# Optimum stage number of a distributed amplifier: how it responds to changes

## The question

A model InP HEMT distributed amplifier works at 100 GHz. Each section attenuates the wave by $A_g=$ 0.15 Np on the gate line and by $A_d=$ 0.12 Np on the drain line. Nepers refer to voltage or current amplitude.

How does the stage number that gives the greatest gain respond to each of these changes, made one at a time from the starting design?

1. $A_g$ is multiplied by 1.2.
2. $A_d$ is multiplied by 1.2.
3. The operating frequency is raised to 120 GHz.
4. Both attenuations are multiplied by 0.8.
5. The values of $A_g$ and $A_d$ are exchanged.
6. Both attenuations are set to their arithmetic mean.

For change 3 the model assumes $A_g\propto f^2$ and an $A_d$ that does not depend on $f$. In the other changes the frequency is fixed.

## The result to use

**Premises.** The $N$ transistors are identical and unilateral. Both lines are terminated without reflection, and each has half a section at either end. The phase shift per section, $\theta$, is the same on both lines. The drain-line impedance $Z_d$ is real. The effective transconductance $g_m$ relates the current injected into the drain line to the gate-line voltage at the tap.

**Sum over stages.** The wave through transistor $k$ crosses $k-\tfrac12$ gate sections and $N-k+\tfrac12$ drain sections. Its total phase shift is therefore $N\theta$, whatever $k$ is, and the contributions add in phase. Half of each injected current travels towards the output, so

$$|V_\text{out}|=\frac{g_mZ_d}{2}\,|V_\text{in}|\,S_N,\qquad S_N=\sum_{k=1}^{N}e^{-(k-1/2)A_g}\,e^{-(N-k+1/2)A_d}.$$

This is a geometric series. For $A_g\neq A_d$ it gives

$$S_N=\frac{e^{-NA_g}-e^{-NA_d}}{2\sinh\!\big(\tfrac12(A_d-A_g)\big)}.$$

**Maximum.** Treat $N$ as continuous. Then

$$\frac{dS_N}{dN}=\frac{A_de^{-NA_d}-A_ge^{-NA_g}}{2\sinh\!\big(\tfrac12(A_d-A_g)\big)}.$$

The derivative is positive at small $N$, vanishes once, and is negative beyond that point. The zero is the maximum:

$$\boxed{N_\text{opt}=\frac{\ln(A_d/A_g)}{A_d-A_g}}\qquad\text{with}\quad N_\text{opt}\to\frac1A\ \text{ for }A_g,A_d\to A.$$

The starting design has $N_\text{opt}=$ 7.44.

## Two forms that make prediction easy

**For the sign.** The result is an average of $1/a$ over the interval between the two attenuations:

$$N_\text{opt}=\int_0^1\frac{dt}{(1-t)A_g+tA_d}.$$

Raising either attenuation lowers the integrand at every $t$ strictly between 0 and 1, so it lowers $N_\text{opt}$.

**For the size.** Let $G=\sqrt{A_gA_d}$ and $r=\ln(A_g/A_d)$. Since $A_g-A_d=2G\sinh(r/2)$,

$$N_\text{opt}=\frac{q(r)}{G},\qquad q(r)=\frac{r/2}{\sinh(r/2)}.$$

The series $\sinh y/y=1+y^2/6+\dots$ has positive coefficients and even powers. Hence $q$ is even in $r$, equals 1 at $r=0$, and falls as $|r|$ grows. The starting design has $r=$ 0.223 and $q=$ 0.998.

This suggests a quick estimate: hold $q$ fixed and let $N_\text{opt}$ follow $1/G$. The direction in which $|r|$ moves then tells on which side of the estimate the answer lies.

## Prediction by reasoning

**1. More gate loss.** $N_\text{opt}$ falls. $G$ grows by $\sqrt{s}$, where $s=$ 1.2, so the estimate is 6.79. The gate line was already the lossier one, so $|r|$ grows and $q$ falls. The answer lies below the estimate.

**2. More drain loss.** $N_\text{opt}$ falls again, and $G$ grows by the same factor, so the estimate is again 6.79. This time the attenuations move closer together: $A_d$ becomes 0.144, still below $A_g$. Thus $|r|$ shrinks, $q$ rises, and the answer lies above the estimate. The same relative increase in loss therefore lowers the optimum more on the gate line than on the drain line.

**3. Higher frequency.** With $A_g\propto f^2$ and fixed $A_d$, $G\propto f$. The estimate is $N_\text{opt}\propto 1/f$, which gives 6.20. The ratio $A_g/A_d$ grows, so the answer lies below this value.

**4. Both losses scaled.** The ratio, and with it $q$, stays the same. $N_\text{opt}$ is divided by 0.8 and rises to 9.30. No approximation enters here.

**5. Losses exchanged.** $G$ is unchanged and $r$ changes sign. As $q$ is even, $N_\text{opt}$ does not respond.

**6. Losses equalised at fixed sum.** Here $G$ and $q$ both rise, and their effects oppose each other. Use the arithmetic mean $A=\tfrac12(A_g+A_d)=G\cosh(r/2)$ instead:

$$N_\text{opt}=\frac1A\,\frac{r/2}{\tanh(r/2)}=\frac1A\left(1+\frac{r^2}{12}+\dots\right).$$

Because $|\tanh y|<|y|$ for $y\neq0$, the unequal design has the larger optimum. Equalising lowers $N_\text{opt}$ by a fraction of about $r^2/12$, to an estimated 7.41.

## Check by calculation

The boxed formula, or its limit $1/A$ for change 6, gives the following values.

| Change | New $A_g$ (Np) | New $A_d$ (Np) | Estimate | Calculated $N_\text{opt}$ | Response (%) |
|---|---|---|---|---|---|
| 1. Gate loss up | 0.180 | 0.12 | 6.79 | 6.76 | -9.1 |
| 2. Drain loss up | 0.15 | 0.144 | 6.79 | 6.80 | -8.5 |
| 3. Frequency up | 0.216 | 0.12 | 6.20 | 6.12 | -17.7 |
| 4. Both scaled | 0.120 | 0.0960 | 9.30 | 9.30 | 25.0 |
| 5. Exchanged | 0.12 | 0.15 | 7.44 | 7.44 | 0 |
| 6. Equalised | 0.135 | 0.135 | 7.41 | 7.41 | -0.4 |

The signs agree with the reasoning, and changes 1 to 3 fall on the predicted sides of their estimates.

## From a continuous optimum to whole stages

An amplifier has a whole number of stages. One more stage raises the gain when $S_{N+1}>S_N$. Inserting the closed form of $S_N$ turns this into

$$N<N_c,\qquad N_c=\frac{1}{A_d-A_g}\ln\frac{1-e^{-A_d}}{1-e^{-A_g}}.$$

For equal attenuations $S_N=Ne^{-NA}$, and the condition becomes $N<N_c=1/(e^A-1)$. When $N_c$ is not a whole number, the best stage number is the next whole number above it.

| Design | $N_c$ | Best whole number |
|---|---|---|
| Start | 6.95 | 7 |
| 1. Gate loss up | 6.27 | 7 |
| 2. Drain loss up | 6.32 | 7 |
| 3. Frequency up | 5.64 | 6 |
| 4. Both scaled | 8.81 | 9 |
| 5. Exchanged | 6.95 | 7 |
| 6. Equalised | 6.92 | 7 |

A shift of the continuous optimum changes the design when $N_c$ crosses a whole number. Changes 1, 2 and 6 leave the stage number as it was, while changes 3 and 4 alter it.

For change 3, compare the old and the new stage number at 120 GHz, with the same transistors and line impedances. The prefactor of $S_N$ cancels, and the gain difference is

$$20\log_{10}\frac{S_{N_\text{new}}}{S_{N_\text{old}}}=\text{0.077 dB}.$$

In this model, keeping the original 7 stages instead of changing to 6 costs that much gain at the higher frequency.

How sharply does the gain depend on the stage number before and after the frequency is raised? The plot shows $20\log_{10}S_N$ for continuous $N$, with $A_d=$ 0.12 Np fixed and $A_g=$ 0.15 Np at 100 GHz or 0.216 Np at 120 GHz. The maximum moves to fewer stages and becomes lower, but both curves are so flat near the top that one stage more or less changes the gain very little.

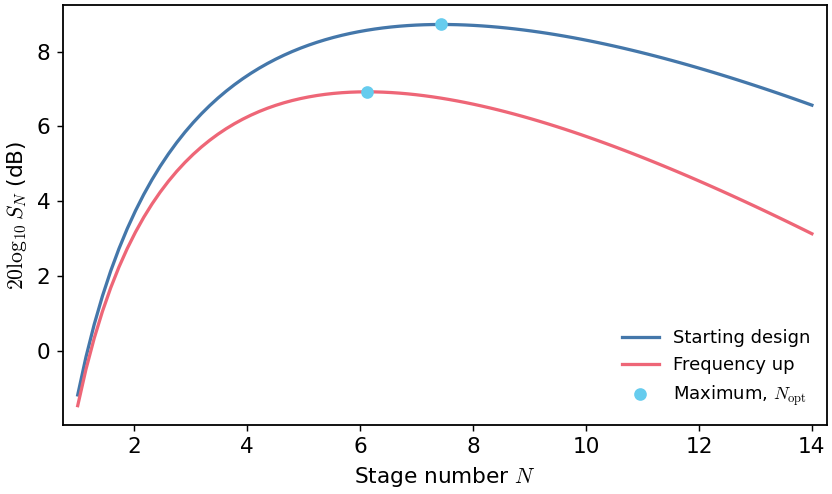

